# Shear in a die-attach joint held flat: a wrong attempt and its repair

## Model and conventions

Layer 1 is the die and layer 2 the substrate, with Young's moduli $E_i$, thicknesses $h_i$ and expansion coefficients $\alpha_i$. The die has **full length** $D$. The origin is at its centre, so the joint covers $-L<x<L$ with **half length** $L=D/2$.

Premises:

- All three layers are linear elastic, with constant properties, and free of stress before a uniform temperature change $\Delta T$.
- A frictionless constraint keeps die and substrate from bending. No outside force acts along $x$, and any overhang of the substrate is unloaded.
- Die and substrate each obey the uniaxial Hooke law, with an axial displacement $u_i(x)$ that is uniform through the thickness.
- The adhesive has thickness $h_a$ and shear modulus $G_a$. It carries a shear stress that is uniform through its thickness, and no axial force.

Define the shear compliance $K$, the axial compliance $S$, the free mismatch strain $\Delta\varepsilon$ (taken nonzero) and the decay constant $k>0$:

$$K=\frac{h_a}{G_a},\qquad S=\frac{1}{E_1h_1}+\frac{1}{E_2h_2},\qquad \Delta\varepsilon=(\alpha_2-\alpha_1)\Delta T,\qquad k^2=\frac{S}{K}.$$

Let $N(x)$ be the axial force per unit width in the die, positive in tension. The substrate then carries $-N$. Let $\tau(x)$ be the traction that the adhesive exerts on the die, positive along $+x$. A prime denotes $d/dx$. Equilibrium of a slice of the die gives

$$N'=-\tau. \tag{1}$$

The elastic laws of the three layers are

$$u_1'=\alpha_1\Delta T+\frac{N}{E_1h_1},\qquad u_2'=\alpha_2\Delta T-\frac{N}{E_2h_2},\qquad K\tau=u_2-u_1.$$

Differentiate the third and insert the first two:

$$K\tau'=\Delta\varepsilon-SN. \tag{2}$$

Differentiate again and use (1):

$$\tau''=k^2\tau. \tag{3}$$

## The example

A model of a SiC power die, joined to a ceramic substrate by sintered silver, is heated by $\Delta T$ = 100 K from its stress-free state. The die length is $D$ = 4 mm and the joint thickness is $h_a$ = 0.05 mm.

| Layer | $h_i$ (mm) | $E_i$ (GPa), assumed | $\alpha_i$ (ppm/K), assumed |
|---|---|---|---|
| 1, die | 0.2 | 400 | 4 |
| 2, substrate | 0.3 | 300 | 7 |

For bulk silver the compiled room-temperature values (Blaschke) are $C_{11}$ = 123.99 GPa, $C_{12}$ = 93.67 GPa and $C_{44}$ = 46.12 GPa. The Voigt (uniform-strain) average over randomly oriented cubic grains is $G_V=(C_{11}-C_{12}+3C_{44})/5$ = 33.7 GPa. The sintered layer is given an assumed fraction 0.2 of this, so $G_a$ = 6.75 GPa. All results below belong to this model.

These inputs give $K$ = 7.41 nm/MPa, $S$ = 2.36 × 10⁻⁸ m/N, $\Delta\varepsilon$ = 3.00 × 10⁻⁴, $1/k$ = 0.560 mm and $kL$ = 3.57.

Wanted: the shear stress at the die edge.

## The attempt (wrong)

**This attempt contains a faulty line, and its answer is wrong.**

The joint is symmetric about its centre, so $\tau$ is odd in $x$. The odd solution of (3), with the subscript w marking the attempt, is

$$\tau_w=A\sinh kx. \tag{W1}$$

"The die has length $D$ and its end is free", so set the force to zero there and use (2):

$$N_w(D)=0\quad\Rightarrow\quad KkA\cosh kD=\Delta\varepsilon. \tag{W2}$$

Solve for $A$:

$$\tau_w(x)=\frac{\Delta\varepsilon}{Kk}\,\frac{\sinh kx}{\cosh kD}. \tag{W3}$$

Evaluate at the die edge, a distance $D/2$ from the centre:

$$\tau_w(D/2)=\frac{\Delta\varepsilon}{Kk}\,\frac{\sinh(kD/2)}{\cosh kD}. \tag{W4}$$

**Wrong answer:** an edge shear stress of 0.638 MPa.

## The symptom

**The free end of the die carries a force.** Insert (W3) in (2):

$$N_w(x)=\frac{\Delta\varepsilon}{S}\left[1-\frac{\cosh kx}{\cosh kD}\right].$$

This does not vanish at $x=D/2$. In the example the axial stress $N_w/h_1$ on the end face is 61.7 MPa, against 63.4 MPa at the centre. Yet nothing pulls on that face.

The same defect shows in the force balance of half the die. With a free end, (1) requires the shear summed from centre to edge to equal the force at the centre. The attempt gives instead

$$\frac{1}{N_w(0)}\int_0^{D/2}\tau_w\,dx=\frac{\cosh(kD/2)-1}{\cosh kD-1}=\frac{1}{4\cosh^2(kD/4)}<\frac14 .$$

The ratio should be 1. In the example it is 0.0266.

A second warning comes from long dies. For $kD\gg1$, (W4) behaves as $(\Delta\varepsilon/Kk)\,e^{-kD/2}$ and tends to zero, while $N_w(0)$ tends to $\Delta\varepsilon/S$. The die would be stressed by a joint that transmits no load.

Checks of units, of symmetry and of equation (3) do not catch the slip: (W3) passes all three.

## The faulty line

The fault is in **(W2)**. Writing (W1) puts the origin at the centre of the die. The free end is then at $x=L=D/2$, and the point $x=D$ lies outside the joint.

Line (W2) puts the full length where the half length belongs. It therefore solves the problem of a die of length $2D$. Line (W4) reads that solution halfway between the centre and the edge of the longer die.

## The mended derivation

Take the general solution of (3):

$$\tau=A\sinh kx+B\cosh kx.$$

Both ends are free, so $N(\pm L)=0$. By (2), $K\tau'(\pm L)=\Delta\varepsilon$, that is,

$$Kk\,(A\cosh kL\pm B\sinh kL)=\Delta\varepsilon.$$

The difference of these two equations gives $B=0$, and their sum gives $A=\Delta\varepsilon/(Kk\cosh kL)$. Under the premises listed above,

$$\boxed{\tau(x)=\frac{\Delta\varepsilon}{Kk}\,\frac{\sinh kx}{\cosh kL},\qquad L=\frac D2.} \tag{4}$$

From (2), the force in the die is

$$N(x)=\frac{\Delta\varepsilon}{S}\left[1-\frac{\cosh kx}{\cosh kL}\right]. \tag{5}$$

This vanishes at both ends. The half-die balance now closes, because $Kk^2=S$:

$$\int_0^L\tau\,dx=\frac{\Delta\varepsilon}{Kk^2}\left[1-\frac{1}{\cosh kL}\right]=N(0).$$

For $\Delta\varepsilon>0$ the substrate drags each half of the die outward and puts it in tension.

The magnitude of $\tau$ grows with $|x|$, so it peaks at the edges, where

$$\tau(L)=\tau_\infty\tanh kL,\qquad \tau_\infty=\frac{\Delta\varepsilon}{Kk}=\frac{\Delta\varepsilon}{\sqrt{KS}}. \tag{6}$$

- Short joint, $kL\ll1$: $\tau(L)\approx\Delta\varepsilon L/K$, proportional to the half length.
- Long joint, $kL\gg1$: $\tau(L)$ saturates at $\tau_\infty$, independent of the length.

**Correct answer:** $\tau(L)$ = 22.64 MPa, with $\tau_\infty$ = 22.68 MPa.

## Size of the error

Divide (W3) by (4). At every $x\neq0$ in the joint,

$$\frac{\tau_w}{\tau}=\frac{\cosh kL}{\cosh 2kL}<1. \tag{7}$$

For $kL\gg1$ this ratio behaves as $e^{-kL}$. In the example it is 0.0282: the attempt **understates the edge shear by a factor of 35.5**, giving 0.638 MPa in place of 22.6 MPa.

In the example the axial stress at the die centre is much less affected. Equation (5) gives 60.0 MPa, and the attempt is 5.8 % too high.

The same slip can be made directly in (6), by writing $\tau_\infty\tanh kD$. This is the edge stress of the die of length $2D$, and its error has the opposite sign:

$$\frac{\tanh 2kL}{\tanh kL}=1+\frac{1}{\cosh 2kL}. \tag{8}$$

The ratio tends to 2 for a short joint and to 1 for a long one. In the example the excess is 0.16 %, so saturation hides the slip.

The edge shear from (W4) passes through a maximum and then falls toward zero as the die gets longer, while the correct value (6) rises steadily to $\tau_\infty$ = 22.7 MPa. Both are plotted against $D$, with all other inputs fixed so that $1/k$ = 0.560 mm, together with the second wrong form $\tau_\infty\tanh kD$. That curve starts with twice the correct slope but has all but merged with the correct one at the example's $D$ = 4 mm.

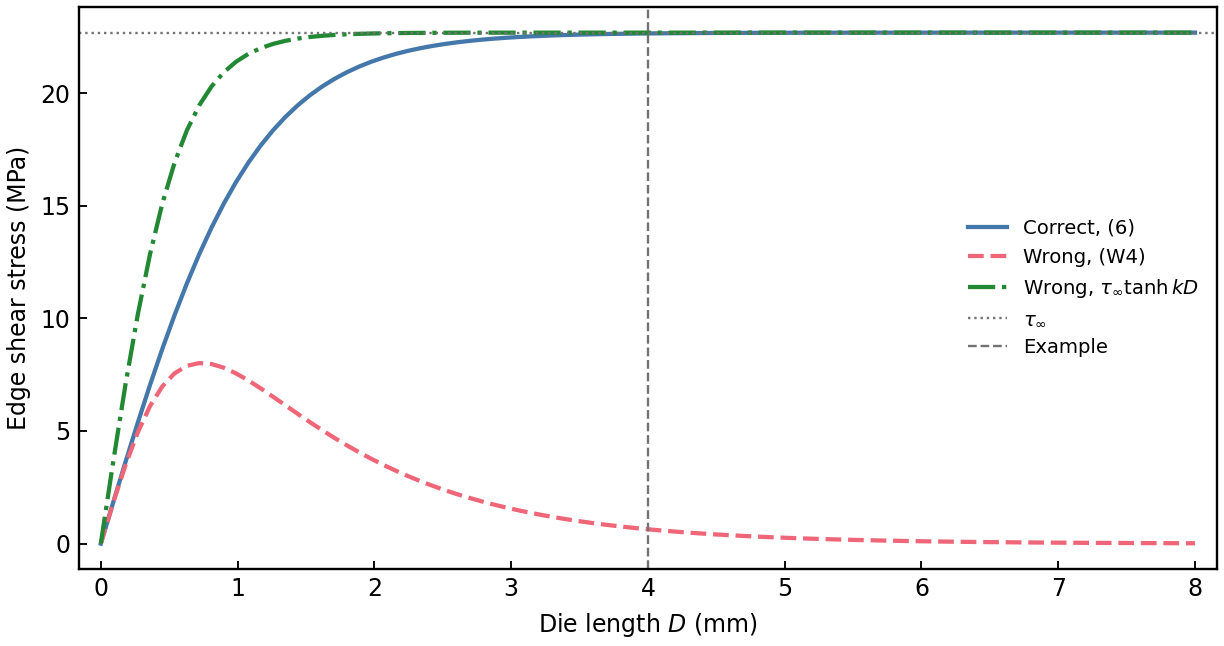

The table varies the die length with all other inputs fixed. Stresses are in MPa.

| $D$ (mm) | $kL$ | Correct, (6) | Wrong, (W4) | Wrong, $\tau_\infty\tanh kD$ |
|---|---|---|---|---|
| 0.5 | 0.446 | 9.50 | 7.34 | 16.2 |
| 1 | 0.892 | 16.2 | 7.52 | 21.4 |
| 2 | 1.78 | 21.4 | 3.70 | 22.6 |
| 4 | 3.57 | 22.6 | 0.638 | 22.7 |
| 8 | 7.14 | 22.7 | 0.0180 | 22.7 |

By (8), an edge value that agrees with the saturated one does not show that the right length was used. The test $N(\pm D/2)=0$ does: $N_w$ fails it for every $D>0$.